# Cell boundaries and the tails of atoms

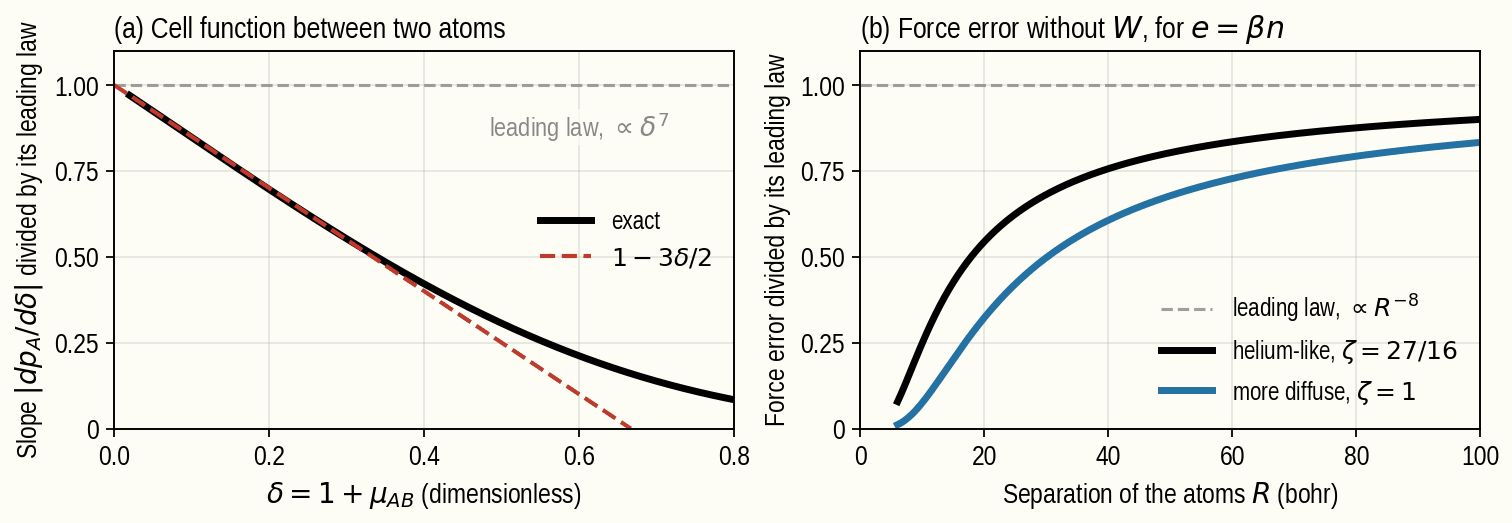

Forces from the VV10 dispersion functional are computed on a grid shared out between the atoms. The cell function $p_A$ is atom A's share of a point. It depends on $\mu_{AB}=(r_A-r_B)/R$, where $r_A$ and $r_B$ are the distances to the two nuclei and $R$ is their separation. So $\delta=1+\mu_{AB}$ is 0 at nucleus A and 1 halfway to B. When the atoms move, the grid weights change too; $W$ is that contribution to the force. Panel (b) shows the error from omitting $W$ while still letting the points move. It is calculated for a model: two frozen densities $n\propto e^{-2\zeta r}$, an energy density $e=\beta n$ with constant $\beta$, and an infinitely fine grid.

**1. How far from nucleus A does the slope of $p_A$ fall to half its leading law?**

Follow the black curve in (a) down to 0.50. The red line is still close to it there, so $1-3\delta/2=1/2$ gives a good estimate: $\delta\approx1/3$. On the line between the nuclei, $\delta=2r_A/R$, which puts the point at $r_A\approx R/6$. The simple power law is already wrong by a factor of two only a third of the way to the midplane.

**2. Are the two curves in (b) independent pieces of information?**

Read the separation at which the black curve crosses 0.75 and multiply it by $27/16$. You arrive where the blue curve crosses the same height. This works at any height that both curves reach, because the model has only two lengths: the separation $R$ and the decay length $1/(2\zeta)$ of the density. The plotted ratio can depend only on their quotient, so the panel holds one curve, stretched horizontally.

**3. Which part of the helium-like atom produces the error?**

Panel (a) has a dimensionless axis and panel (b) an axis in bohr. Matching them at equal height gives a length. In (b), the black curve reaches 0.50 at about $R=18$ bohr. With the result of question 1, the typical contributing point towards the neighbour lies at

$$r_A\approx\frac{18}{6}=3\ \text{bohr}.$$

The mean radius of this density is $3/(2\zeta)\approx0.9$ bohr. At 3 bohr, the density is $e^{-2\zeta r}\approx4\times10^{-5}$ of its value at the nucleus.

The match is an estimate, since (b) averages over many points, but a separate argument supports it. The leading slope grows as $\delta^7$, hence as $r^7$ in a fixed direction, and the volume of a shell adds $r^2$. The product $r^9e^{-2\zeta r}$ peaks at $r=9/(2\zeta)\approx2.7$ bohr. The cell function is so flat near the nucleus that the far tail of the atom decides the error.

**4. Someone computes forces for the more diffuse atoms at 20 and 40 bohr and finds a contribution falling as about $R^{-7}$. Is it the dispersion attraction?**

The exponent cannot settle it. The VV10 attraction between distant atoms does fall as $R^{-7}$. Now work out the error from the blue curve, which reads about 0.32 at 20 bohr and 0.61 at 40 bohr. The leading law drops by $2^8=256$ over this doubling, so the error itself drops by

$$256\times\frac{0.32}{0.61}\approx134,$$

and $\log_2 134\approx7.1$. The rise of the blue curve takes almost one whole power off the decay, and the error imitates the exponent of the physical force.

The imitation belongs to this range of distances. As the curve flattens towards 1, the exponent approaches 8. It also requires each atom's grid to extend over the other atom; for grids that end well before it, the limiting law is $R^{-9}$.

A decisive test is to compare the computed force with the slope of the energy, rebuilding the grid at each separation. The true attraction appears in both; the error appears only in the force.